**Latching a logic transient: a two-phase model**

A transient pulse is stored when it holds the wrong value at a flip-flop input throughout the setup-plus-hold window. Let the pulse be full-swing with width w, the window have width h, and the clock have period T. The pulse counts as latched if it covers at least one whole window, end points included. Its arrival is uniform over the clock period.

**The capture condition**

Let u be the time from the start of the pulse to the next window opening, with 0 < u < T. Put that opening at time 0. The pulse then runs from −u to w − u, and the window from 0 to h. Coverage requires w − u ≥ h, or

u ≤ w − h.

Earlier windows opened before the pulse began, so they cannot be covered. A pulse that covers a later window also covers this one. The single condition therefore decides the outcome for every pulse width.

**Two arrival phases**

Replace the continuous arrival by two equally likely values, u = T/4 and u = 3T/4. Counting the captured phases gives the closed form

- P₂ = 0 for w − h < T/4
- P₂ = 1/2 for T/4 ≤ w − h < 3T/4
- P₂ = 1 for w − h ≥ 3T/4

Two is the smallest number of equally likely phases that can give a value between 0 and 1, since one phase is either captured or missed.

**The general statement**

For uniform u, the probability is the captured length of the interval divided by T:

- P = 0 for w ≤ h
- P = (w − h)/T for h < w < T + h
- P = 1 for w ≥ T + h

**Numbers for the pipeline**

Take a 1 GHz clock, so T = 1.00 ns, and a window of h = 30 ps. The two models compare as follows:

- w = 0.03 ns: P₂ = 0, P = 0
- w = 0.53 ns: P₂ = 0.50, P = 0.50
- w = 1.03 ns: P₂ = 1.00, P = 1.00
- w = 0.10 ns: P₂ = 0, P = 0.07

The first three widths have w − h = 0, T/2 and T, and there the models agree. The 100 ps pulse has w − h = 70 ps, which is less than T/4 = 250 ps, so both phases miss it.

How far does the two-phase model stray from the uniform-arrival probability as the pulse widens? The plot shows P₂ and P against w, with T = 1.00 ns and h = 30 ps held fixed, and marks the 100 ps pulse. P₂ climbs in two jumps while P rises along a straight ramp, and the gap between them is widest at the jumps, where it reaches 1/4.

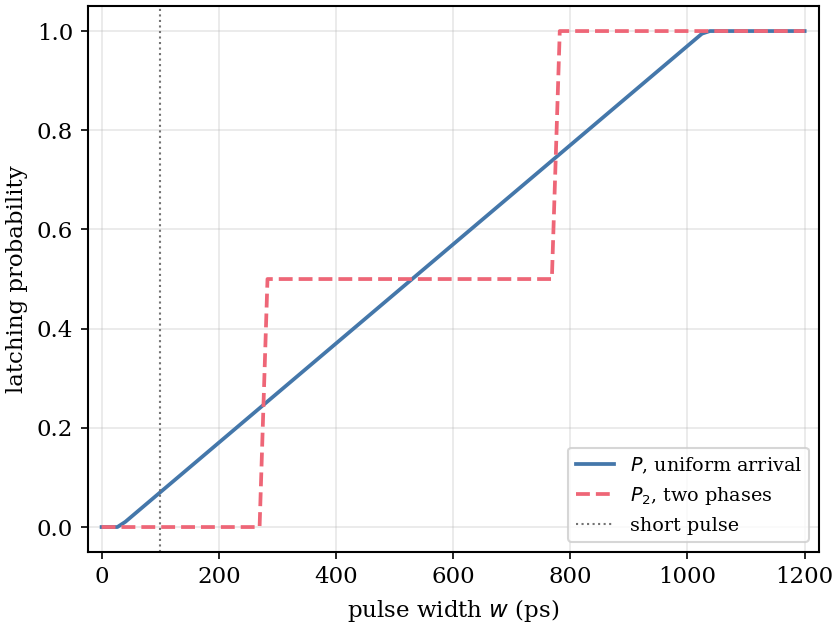

**Enough phases for the short pulse**

Use N equally likely phases at the midpoints of N equal cells:

u = (j + 1/2)T/N, with j = 0, 1, …, N − 1.

If w − h = kT/N with k a whole number from 0 to N, the captured phases are j = 0 to k − 1. Hence

P_N = k/N = (w − h)/T,

in agreement with the general statement.

For the 100 ps pulse the required fraction is 7/100, which is in lowest terms. The smallest equal-weight model that reproduces it therefore has N = 100 phases, spaced by 10 ps. Of these, 7 are captured:

P = (w − h)/T = 0.07, or 7.0%.

Each further 10 ps of pulse width captures one more phase and adds 0.01 to the probability, until w = T + h and every phase is captured.